\section*{Premises and conventions}

I consider jellium at zero temperature: nonrelativistic, spin-unpolarised electrons in a rigid background of positive charge. I use Hartree atomic units, so lengths are in Bohr radii $a_0$ and energies in hartrees. All densities depend on one coordinate $x$, normal to the surface, and the energy and electron number of a slab are taken per unit area. A prime denotes the derivative of a function with respect to its own argument.

I start from a slab with background density
\begin{equation}
n_+(x)=\begin{cases}\bar n, & -L<x<0,\\ 0, & \text{otherwise},\end{cases}
\label{eq:background}
\end{equation}
which holds $\nu=\bar nL$ electrons per unit area and is therefore neutral. The semi-infinite system is the limit $L\to\infty$ at fixed $\bar n$. Its edge is the plane $x=0$, and the vacuum lies at positive $x$.

Let $n(x)$ be the electron density and $\rho=n-n_+$. I write $\phi$ for the electrostatic potential energy of an electron, whose sign is opposite to that of the electrostatic potential:
\begin{equation}
\phi(x)=-2\pi\int\rho(y)\,|x-y|\,dy,
\qquad
\phi''=-4\pi\,(n-n_+).
\label{eq:poisson}
\end{equation}
For a neutral slab $\phi'$ vanishes far away on both sides. An integration by parts then gives the electrostatic energy of electrons and background together in two forms,
\begin{equation}
U[\rho]=\frac12\int\rho\,\phi\,dx=\frac{1}{8\pi}\int\phi'^2\,dx\ \ge 0 .
\label{eq:U}
\end{equation}
Since $U$ is quadratic with a symmetric kernel, a neutral change $\delta\rho$ gives
\begin{equation}
U[\rho+\delta\rho]-U[\rho]=\int\phi\,\delta\rho\,dx+U[\delta\rho].
\label{eq:dU}
\end{equation}

I make four assumptions.

\textbf{P1, variational principle.} The ground-state energy $E$ is the minimum, over densities $n\ge0$ with $\int n\,dx=\nu$, of
\begin{equation}
\mathcal E[n;n_+]=G[n]+U[n-n_+].
\label{eq:functional}
\end{equation}
The functional $G$ is the sum of the kinetic and exchange-correlation energies. It does not contain the background and is unchanged by a translation of the density. It may be the Hohenberg--Kohn functional with the Hartree term removed, or an approximation with these two properties. Where $n>0$ the minimising density obeys the Euler equation
\begin{equation}
\frac{\delta G}{\delta n(x)}+\phi(x)=\mu ,
\label{eq:euler}
\end{equation}
in which the Lagrange multiplier $\mu$ is the chemical potential.

\textbf{P2, bulk limit.} For a uniform density $n$, the value of $G$ per unit volume is $g(n)=n\,e(n)$, with $e$ twice continuously differentiable for $n>0$. Because $U$ vanishes when $n=n_+$, $e(n)$ is the energy per electron of the uniform gas. The energy per electron of the slab, $E/\nu$, tends to $e(\bar n)$ as $L\to\infty$.

\textbf{P3, surface limit.} As $L\to\infty$, the functions $n(x)$ and $\phi(x)-\phi(0)$ tend to those of a semi-infinite system. Deep inside that system $n\to\bar n$, $\delta G/\delta n\to g'(\bar n)$ and $\phi\to\phi_{\rm b}$. In the vacuum $n\to0$ and $\phi\to\phi_{\rm v}$. At both ends $x\phi'(x)\to0$.

\textbf{P4, regularity.} On a closed interval of background densities around the one of interest, $E$ at fixed $\nu$ is continuous and piecewise continuously differentiable in $\bar n$. With the mean over the background,
\begin{equation}
\langle\phi\rangle=\frac1L\int_{-L}^{0}\phi(x)\,dx ,
\label{eq:mean}
\end{equation}
the difference $\phi(0)-\langle\phi\rangle$ converges uniformly on that interval, as $\nu\to\infty$, to $\phi(0)-\phi_{\rm b}$, and this limit is continuous in $\bar n$.

I shall also need the pressure of the uniform gas. Differentiating the energy $Ne(N/V)$ of $N$ electrons with respect to the volume $V$, with the background kept neutralising, gives
\begin{equation}
p(n)=n^2e'(n)=n\,g'(n)-g(n),
\qquad
p'(n)=n\,g''(n).
\label{eq:pressure}
\end{equation}

\section*{Electrostatics of the surface}

I split the electrostatic barrier $\phi_{\rm v}-\phi_{\rm b}$ at the edge of the background into an inner and an outer step,
\begin{equation}
\Delta_{\rm in}=\phi(0)-\phi_{\rm b},
\qquad
\Delta_{\rm out}=\phi_{\rm v}-\phi(0).
\label{eq:steps}
\end{equation}
Neither depends on the zero of energy. Each is the integral of $\phi'$ over a half-line, and I integrate by parts using $\phi'=(x\phi')'-x\phi''$. The boundary terms vanish at $x=0$ because of the factor $x$, and at infinity by P3. Poisson's equation \eqref{eq:poisson} then turns the steps into first moments of the charge:
\begin{equation}
\Delta_{\rm in}=4\pi\int_{-\infty}^{0}x\,[n(x)-\bar n]\,dx,
\qquad
\Delta_{\rm out}=4\pi\int_{0}^{\infty}x\,n(x)\,dx .
\label{eq:moments}
\end{equation}

A second identity follows when I multiply Poisson's equation by $\phi'$ and integrate over all $x$:
\begin{equation}
\int(n-n_+)\,\phi'\,dx=-\frac{1}{8\pi}\Big[\phi'^2\Big]_{-\infty}^{\infty}=0 .
\label{eq:noforce}
\end{equation}
The background term is $\bar n$ times the integral of $\phi'$ over $x<0$, so
\begin{equation}
\int_{-\infty}^{\infty}n\,\phi'\,dx=\bar n\,\Delta_{\rm in}.
\label{eq:force}
\end{equation}
The left side is the inward electrostatic force on the electrons per unit area. Equations \eqref{eq:moments} and \eqref{eq:force} do not use the variational principle, so they hold for any neutral profile with the stated behaviour at infinity.

\section*{Stretching the slab: the Budd--Vannimenus theorem}

I calculate in two ways how the energy changes when the background is stretched at fixed $\nu$. Keeping the left face at $x=-L$, I move the right face from $0$ to $\eta$ and dilute the background so that its total charge stays the same:
\begin{equation}
n_+^{\eta}(x)=\frac{\nu}{L+\eta}\quad\text{for }-L<x<\eta ,
\label{eq:stretched}
\end{equation}
and zero elsewhere. By translation invariance the ground-state energy for this background is $E(L+\eta)$.

Let $n_L$ be the ground-state density at $\eta=0$. It contains $\nu$ electrons per unit area, so it is an admissible trial density for every $\eta$, and P1 gives
\begin{equation}
\mathcal E[n_L;n_+^{\eta}]-E(L+\eta)\ \ge\ 0 ,
\label{eq:envelope}
\end{equation}
with equality at $\eta=0$. The left side thus has a minimum at $\eta=0$, and its derivative vanishes there whenever $E$ is differentiable at $L$. I may therefore calculate $dE/dL$ with the electrons frozen. This is the Hellmann--Feynman theorem for the functional \eqref{eq:functional}.

With the electrons frozen, $G$ does not change, and the change of $U$ is given by \eqref{eq:dU} with $\delta\rho=-(n_+^{\eta}-n_+)$. The field of this $\delta\rho$ is of order $\eta$ and is confined to the slab, so $U[\delta\rho]$ is of order $\eta^2$. The linear term is
\begin{equation}
\begin{split}
\int\phi\,\delta\rho\,dx
&=\frac{\nu}{L}\int_{-L}^{0}\phi\,dx-\frac{\nu}{L+\eta}\int_{-L}^{\eta}\phi\,dx\\
&=\bar n\,\eta\,\big[\langle\phi\rangle-\phi(0)\big]+O(\eta^2).
\end{split}
\label{eq:linear}
\end{equation}
The term with $\langle\phi\rangle$ comes from the positive charge $\bar n\eta$ withdrawn evenly from the interior, and the term with $\phi(0)$ from the same charge added at the edge. Hence
\begin{equation}
\left(\frac{\partial E}{\partial L}\right)_{\nu}=-\bar n\,\big[\phi(0)-\langle\phi\rangle\big].
\label{eq:dEdL}
\end{equation}

I now regard the energy per electron of the slab, $e_\nu=E/\nu$, as a function of $\bar n=\nu/L$. At fixed $\nu$ we have $dL/d\bar n=-L/\bar n$, and \eqref{eq:dEdL} becomes
\begin{equation}
\bar n\,\frac{de_\nu}{d\bar n}=\phi(0)-\langle\phi\rangle .
\label{eq:slab}
\end{equation}
This relation holds for a slab of any thickness, at each density where the derivative exists.

The second evaluation of the energy change uses the bulk limit. Premise P2 gives the limit of $e_\nu$ but says nothing about its derivative, so I integrate \eqref{eq:slab} between two densities $n_1$ and $n_2$ before taking the limit, as P4 permits:
\begin{equation}
e_\nu(n_2)-e_\nu(n_1)=\int_{n_1}^{n_2}\frac{\phi(0)-\langle\phi\rangle}{\bar n}\,d\bar n .
\label{eq:integrated}
\end{equation}
As $\nu\to\infty$, the left side tends to $e(n_2)-e(n_1)$ by P2. On the right, uniform convergence lets me take the limit under the integral sign, with the result
\begin{equation}
e(n_2)-e(n_1)=\int_{n_1}^{n_2}\frac{\Delta_{\rm in}(\bar n)}{\bar n}\,d\bar n .
\label{eq:limit}
\end{equation}
The integrand is continuous, so I can differentiate with respect to $n_2$. This gives the Budd--Vannimenus theorem,
\begin{equation}
\boxed{\ \phi(0)-\phi_{\rm b}=\bar n\,e'(\bar n)=\frac{p(\bar n)}{\bar n}\ }
\label{eq:BV}
\end{equation}

The inner step is thus fixed by the equation of state of the uniform gas. It has the sign of the pressure and vanishes at a density where $e$ is stationary. Two functionals that satisfy P1--P4 and share the same $e(n)$ give the same inner step, even if their surface profiles differ. Combined with \eqref{eq:moments}, the theorem is a sum rule for the density inside the background:
\begin{equation}
4\pi\int_{-\infty}^{0}x\,[n(x)-\bar n]\,dx=\bar n\,e'(\bar n).
\label{eq:sumrule}
\end{equation}

\section*{The Mahan--Schaich work function}

I define the work function $W$ as the energy per electron, to first order in the number transferred, needed to take electrons out of the ground state and leave them at rest in the field-free vacuum. By the Euler equation \eqref{eq:euler}, removing $\delta\nu$ electrons per unit area changes the energy by $-\mu\,\delta\nu$ to first order. An isolated electron at rest in the vacuum has no kinetic or exchange-correlation energy, and its potential energy is $\phi_{\rm v}$. Therefore
\begin{equation}
W=\phi_{\rm v}-\mu .
\label{eq:Wdef}
\end{equation}

The multiplier $\mu$ does not depend on position, so I evaluate \eqref{eq:euler} deep inside, where P3 applies:
\begin{equation}
\mu=\phi_{\rm b}+g'(\bar n)=\phi_{\rm b}+e(\bar n)+\bar n\,e'(\bar n).
\label{eq:mubulk}
\end{equation}
The work function is then the whole barrier less the chemical potential of the uniform gas,
\begin{equation}
W=\Delta_{\rm in}+\Delta_{\rm out}-g'(\bar n).
\label{eq:Wbarrier}
\end{equation}
By the theorem \eqref{eq:BV}, the first and last terms on the right of \eqref{eq:mubulk} add up to $\phi(0)$, so that
\begin{equation}
\mu=\phi(0)+e(\bar n).
\label{eq:muedge}
\end{equation}
Inserting this in \eqref{eq:Wdef} gives the Mahan--Schaich formula,
\begin{equation}
\boxed{\ W=\phi_{\rm v}-\phi(0)-e(\bar n)=4\pi\int_0^\infty x\,n(x)\,dx-e(\bar n)\ }
\label{eq:MS}
\end{equation}
where the second form uses \eqref{eq:moments}. Both boxed results hold under P1--P4, for a background that is uniform up to a sharp edge.

I draw two consequences. First, the surface enters \eqref{eq:MS} through one number, the first moment of the electron density outside the background. That moment cannot be negative, so $W\ge-e(\bar n)$. Second, if I evaluate \eqref{eq:Wbarrier} and \eqref{eq:MS} on a neutral trial profile, the first exceeds the second by $\Delta_{\rm in}-\bar n e'(\bar n)$. The two expressions agree precisely when the trial profile obeys the sum rule \eqref{eq:sumrule}.

\section*{The same theorem from the Kohn--Sham equations}

For a local exchange-correlation energy I can obtain \eqref{eq:BV} directly in the semi-infinite system, without the slab and without P4. I write $e=t+e_{xc}$, with $t=\frac{3}{10}k_F^2$ and $k_F=(3\pi^2n)^{1/3}$, and assume that $n^2e_{xc}'(n)\to0$ as $n\to0$. The Kohn--Sham potential is $v=\phi+v_{xc}$, where $v_{xc}=d(ne_{xc})/dn$, and it tends to a constant $v_{\rm b}$ deep inside.

Each orbital is a plane wave along the surface times a real function $\psi_k(x)$ that satisfies
\begin{equation}
-\tfrac12\psi_k''+v\,\psi_k=\varepsilon_k\psi_k,
\qquad
\varepsilon_k=v_{\rm b}+\tfrac12k^2 .
\label{eq:KS}
\end{equation}
I take a self-consistent solution in which the occupied $\psi_k$ decay in the vacuum and tend to $\sin(kx-\gamma_k)$ deep inside, with phase shifts $\gamma_k$. I assume that these limits may be taken under integrals over $k$.

In a long box of length $\ell$ the squared normalisation factor of $\psi_k$ is $2/\ell$, and there are $\ell/\pi$ values of $k$ per unit interval. Each $k$ carries $(k_F^2-k^2)/2\pi$ electrons per unit area, spin included, with $k_F$ now taken at the density $\bar n$. Multiplying the three factors gives
\begin{equation}
n(x)=\frac{1}{\pi^2}\int_0^{k_F}(k_F^2-k^2)\,\psi_k(x)^2\,dk .
\label{eq:KSdensity}
\end{equation}
With the same weight I define the kinetic stress
\begin{equation}
P(x)=\frac{1}{\pi^2}\int_0^{k_F}(k_F^2-k^2)\,S_k(x)\,dk,
\qquad
S_k=\tfrac12\psi_k'^2+(\varepsilon_k-v)\,\psi_k^2 .
\label{eq:stress}
\end{equation}
Differentiating $S_k$ gives
\begin{equation}
S_k'=\psi_k'\,\big[\psi_k''+2(\varepsilon_k-v)\psi_k\big]-v'\psi_k^2=-v'\psi_k^2 ,
\label{eq:Sprime}
\end{equation}
because the bracket vanishes by \eqref{eq:KS}. Hence $P'=-nv'$.

The exchange-correlation part of $nv'$ is a total derivative as well. The identity $n\,d^2(ne_{xc})/dn^2=d(n^2e_{xc}')/dn$ and the chain rule give $n\,dv_{xc}/dx=d(n^2e_{xc}')/dx$. I arrive at the local balance of forces
\begin{equation}
n\,\phi'=-\frac{d}{dx}\Big[P+n^2e_{xc}'(n)\Big].
\label{eq:balance}
\end{equation}
In the vacuum the bracket vanishes. Deep inside, $S_k\to\frac12k^2(\cos^2+\sin^2)=\frac12k^2$ whatever the phase shift, and
\begin{equation}
P(-\infty)=\frac{1}{2\pi^2}\int_0^{k_F}(k_F^2-k^2)\,k^2\,dk=\frac{k_F^5}{15\pi^2}=\bar n^2\,t'(\bar n).
\label{eq:Pbulk}
\end{equation}
The integral of \eqref{eq:balance} over all $x$ is therefore $\int n\phi'\,dx=\bar n^2e'(\bar n)$. Comparison with \eqref{eq:force} gives \eqref{eq:BV} again. In this form the theorem says that the inward electrostatic force on the electrons, per unit area, balances the bulk pressure.

\section*{A model in which both steps can be calculated}

The outer step requires a surface profile. To obtain one I take the kinetic energy to be local too, so that $G[n]=\int g(n(x))\,dx$ with $g(0)=0$. This is the Thomas--Fermi model with local exchange and correlation. I assume that $e(n)$ has its absolute minimum at a density $n_0$ with $0<n_0<\bar n$, and that $g''>0$ for $n\ge n_0$. From $e'(n_0)=0$ it follows that
\begin{equation}
p(n_0)=0,\qquad g'(n_0)=e(n_0).
\label{eq:n0}
\end{equation}
I construct a solution in which $n$ falls from $\bar n$ to $n_0$ at a point $x_0>0$ and is zero beyond it, and then show that this solution minimises the energy.

For $x<x_0$ the Euler equation reads
\begin{equation}
g'(n(x))+\phi(x)=\mu ,
\label{eq:TF}
\end{equation}
so that $\phi'=-g''(n)\,dn/dx$. I multiply Poisson's equation by $\phi'$ and use \eqref{eq:pressure}. On either side of the edge, where $n_+$ is constant, this gives
\begin{equation}
\frac{d}{dx}\,\frac{\phi'^2}{8\pi}=\frac{d}{dx}\Big[p(n)-n_+\,g'(n)\Big].
\label{eq:firstdiff}
\end{equation}
The field vanishes deep inside, where $n\to\bar n$. It also vanishes at $x_0$, since no charge lies beyond that point. These conditions and \eqref{eq:n0} fix the two constants of integration:
\begin{equation}
\frac{\phi'^2}{8\pi}=
\begin{cases}
p(n)-p(\bar n)-\bar n\,[g'(n)-g'(\bar n)], & x<0,\\
p(n), & 0<x<x_0 .
\end{cases}
\label{eq:first}
\end{equation}
The first line equals $\int_n^{\bar n}(\bar n-m)g''(m)\,dm$ and the second equals $\int_{n_0}^{n}m\,g''(m)\,dm$, so both are positive for $n_0<n<\bar n$.

At the edge $\phi$ is continuous, and so by \eqref{eq:TF} is $n$; I call its value there $n_{\rm e}$. The field is continuous too, and equating the two lines of \eqref{eq:first} gives
\begin{equation}
g'(\bar n)-g'(n_{\rm e})=\frac{p(\bar n)}{\bar n},
\qquad\text{that is,}\qquad
g'(n_{\rm e})=e(\bar n).
\label{eq:edge}
\end{equation}
There is one solution between $n_0$ and $\bar n$, because $g'$ increases and $g'(n_0)=e(n_0)<e(\bar n)<g'(\bar n)$. By \eqref{eq:TF} the difference $g'(\bar n)-g'(n_{\rm e})$ is $\Delta_{\rm in}$, so the matching condition reproduces the theorem \eqref{eq:BV}.

The profile follows from $dx=-g''(n)\,dn/\phi'$, with the positive root of \eqref{eq:first} for $\phi'$. In particular the density ends at
\begin{equation}
x_0=\int_{n_0}^{n_{\rm e}}\frac{g''(n)}{\sqrt{8\pi p(n)}}\,dn ,
\label{eq:x0}
\end{equation}
which is finite because $p$ vanishes linearly at $n_0$.

To show that this profile is a minimum, I add a localised change $\delta n$ with $\int\delta n\,dx=0$ and $n+\delta n\ge0$. With $s(x)=\mu-\phi(x)$, which is at least $e(n_0)$, equation \eqref{eq:dU} gives the energy change
\begin{equation}
\delta\mathcal E=\int\big[g(n+\delta n)-g(n)-s\,\delta n\big]\,dx+U[\delta n].
\label{eq:minimum}
\end{equation}
The last term is nonnegative by \eqref{eq:U}. The integrand is nonnegative if $n(x)$ minimises $g(m)-sm$ over $m\ge0$. For $m\ge n_0$ this function is convex, with its minimum where $g'(m)=s$. For $m<n_0$ it is at least $[e(n_0)-s]\,m$, which is no smaller than its value $[e(n_0)-s]\,n_0$ at $n_0$. Thus \eqref{eq:TF} gives the minimum for $x<x_0$. For $x>x_0$ we have $s=e(n_0)$, so the function is nonnegative and $m=0$ is a minimum. Hence $\delta\mathcal E\ge0$.

Since $\phi(x_0)=\phi_{\rm v}$, equations \eqref{eq:TF}, \eqref{eq:n0} and \eqref{eq:edge} give the outer step, and \eqref{eq:MS} then gives the work function:
\begin{equation}
\Delta_{\rm out}=g'(n_{\rm e})-g'(n_0)=e(\bar n)-e(n_0),
\qquad
W=-e(n_0).
\label{eq:Wmodel}
\end{equation}
Evaluating \eqref{eq:TF} at $x_0$ gives $\mu=\phi_{\rm v}+e(n_0)$, so the definition \eqref{eq:Wdef} yields the same $W$. In this model the work function is the same for all $\bar n>n_0$.

\section*{Numerical illustration: jellium at the density of aluminium}

I define $r_s$ by $n=3/(4\pi r_s^3)$ and take $r_s=2.07$ for the background, which corresponds to $\bar n=182$~nm$^{-3}$. The energy per electron is the sum of the kinetic energy, the exchange energy $-3k_F/4\pi$ and a correlation energy of Wigner's form:
\begin{equation}
e=\frac{A}{r_s^2}-\frac{B}{r_s}-\frac{a}{r_s+b},
\qquad
A=\frac{3}{10}\Big(\frac{9\pi}{4}\Big)^{2/3},
\qquad
B=\frac{3}{4\pi}\Big(\frac{9\pi}{4}\Big)^{1/3}.
\label{eq:e}
\end{equation}
The values $a=0.44$ and $b=7.8$, in atomic units, are assumed parameters, and the results below are those of this model. With $n\,d/dn=-(r_s/3)\,d/dr_s$ I find
\begin{equation}
n\,e'=\frac{2A}{3r_s^2}-\frac{B}{3r_s}-\frac{a\,r_s}{3(r_s+b)^2}
\label{eq:ne}
\end{equation}
and
\begin{equation}
9r_s^2\,n\,g''=10A-4Br_s-\frac{a\,r_s^3\,(4r_s+2b)}{(r_s+b)^3}.
\label{eq:stiff}
\end{equation}

The product of \eqref{eq:ne} with $r_s^2$ decreases monotonically with $r_s$ from positive to negative values. Thus $e$ has a single stationary point, its absolute minimum, which I find at $r_s=4.30$, so that $n_0/\bar n=0.111$. The right side of \eqref{eq:stiff} also decreases with $r_s$ and has the positive value $2.52$ at that point, so $g''>0$ for $n\ge n_0$. The assumptions of the local model are met.

At the background density the bulk quantities, in eV, are:
\begin{center}
\begin{tabular}{lrrr}
\hline
 & $e$ & $\bar n e'$ & $g'$\\
\hline
kinetic & $7.017$ & $4.678$ & $11.695$\\
exchange & $-6.023$ & $-2.008$ & $-8.030$\\
correlation & $-1.213$ & $-0.085$ & $-1.298$\\
total & $-0.219$ & $2.586$ & $2.367$\\
\hline
\end{tabular}
\end{center}
The Budd--Vannimenus theorem gives $\Delta_{\rm in}=2.586$~eV. This value holds for the Kohn--Sham surface and for the local model alike, since they share the function \eqref{eq:e}.

In the local model, \eqref{eq:edge} gives an edge density $n_{\rm e}=0.506\,\bar n$, and by \eqref{eq:x0} the electrons extend to $x_0=1.62\,a_0$. The outer step \eqref{eq:Wmodel} is $\Delta_{\rm out}=2.044$~eV, and the Mahan--Schaich formula gives
\begin{equation}
W=\Delta_{\rm out}-e(\bar n)=2.263\ \text{eV}.
\label{eq:Wnumber}
\end{equation}
The barrier formula \eqref{eq:Wbarrier} gives the same value, as the difference between the whole barrier of $4.629$~eV and $g'(\bar n)=2.367$~eV.

How can the work function of the local model stay fixed when both steps change with the background density? I plot the two steps, their sum, $g'(\bar n)$ and $W$ against $r_s$, using \eqref{eq:e} with $a=0.44$ and $b=7.8$ throughout. Both steps shrink as the background is diluted and vanish at $r_s=4.30$, where the pressure is zero, but $g'(\bar n)$ falls by just as much as the whole barrier, so their difference remains $W=2.263$~eV.

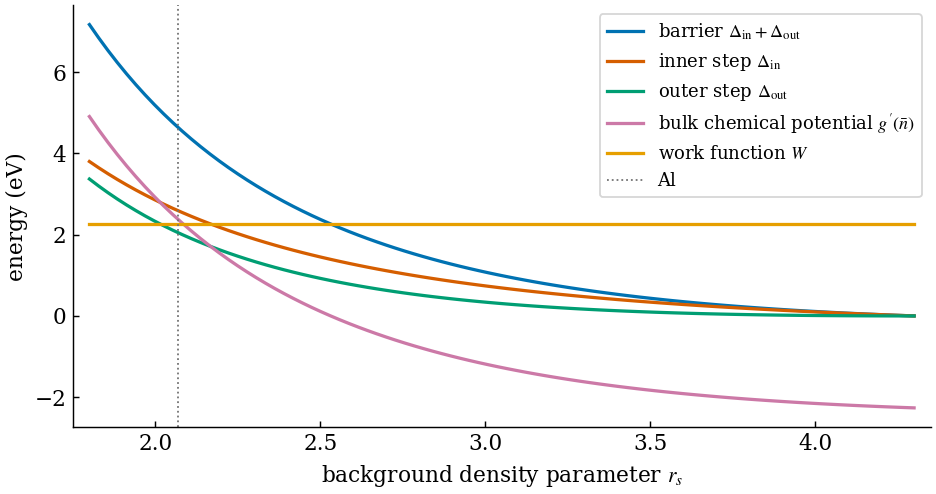

The compiled work function of Al(100) is $4.31$~eV (Tran 2019), larger than that of the local model. By \eqref{eq:MS}, a jellium surface with the bulk energy \eqref{eq:e} and that work function would have $\Delta_{\rm out}=4.09$~eV. Its outer density would have $2.00$ times the first moment found in the local model, while its inner step would remain $2.586$~eV by \eqref{eq:BV}.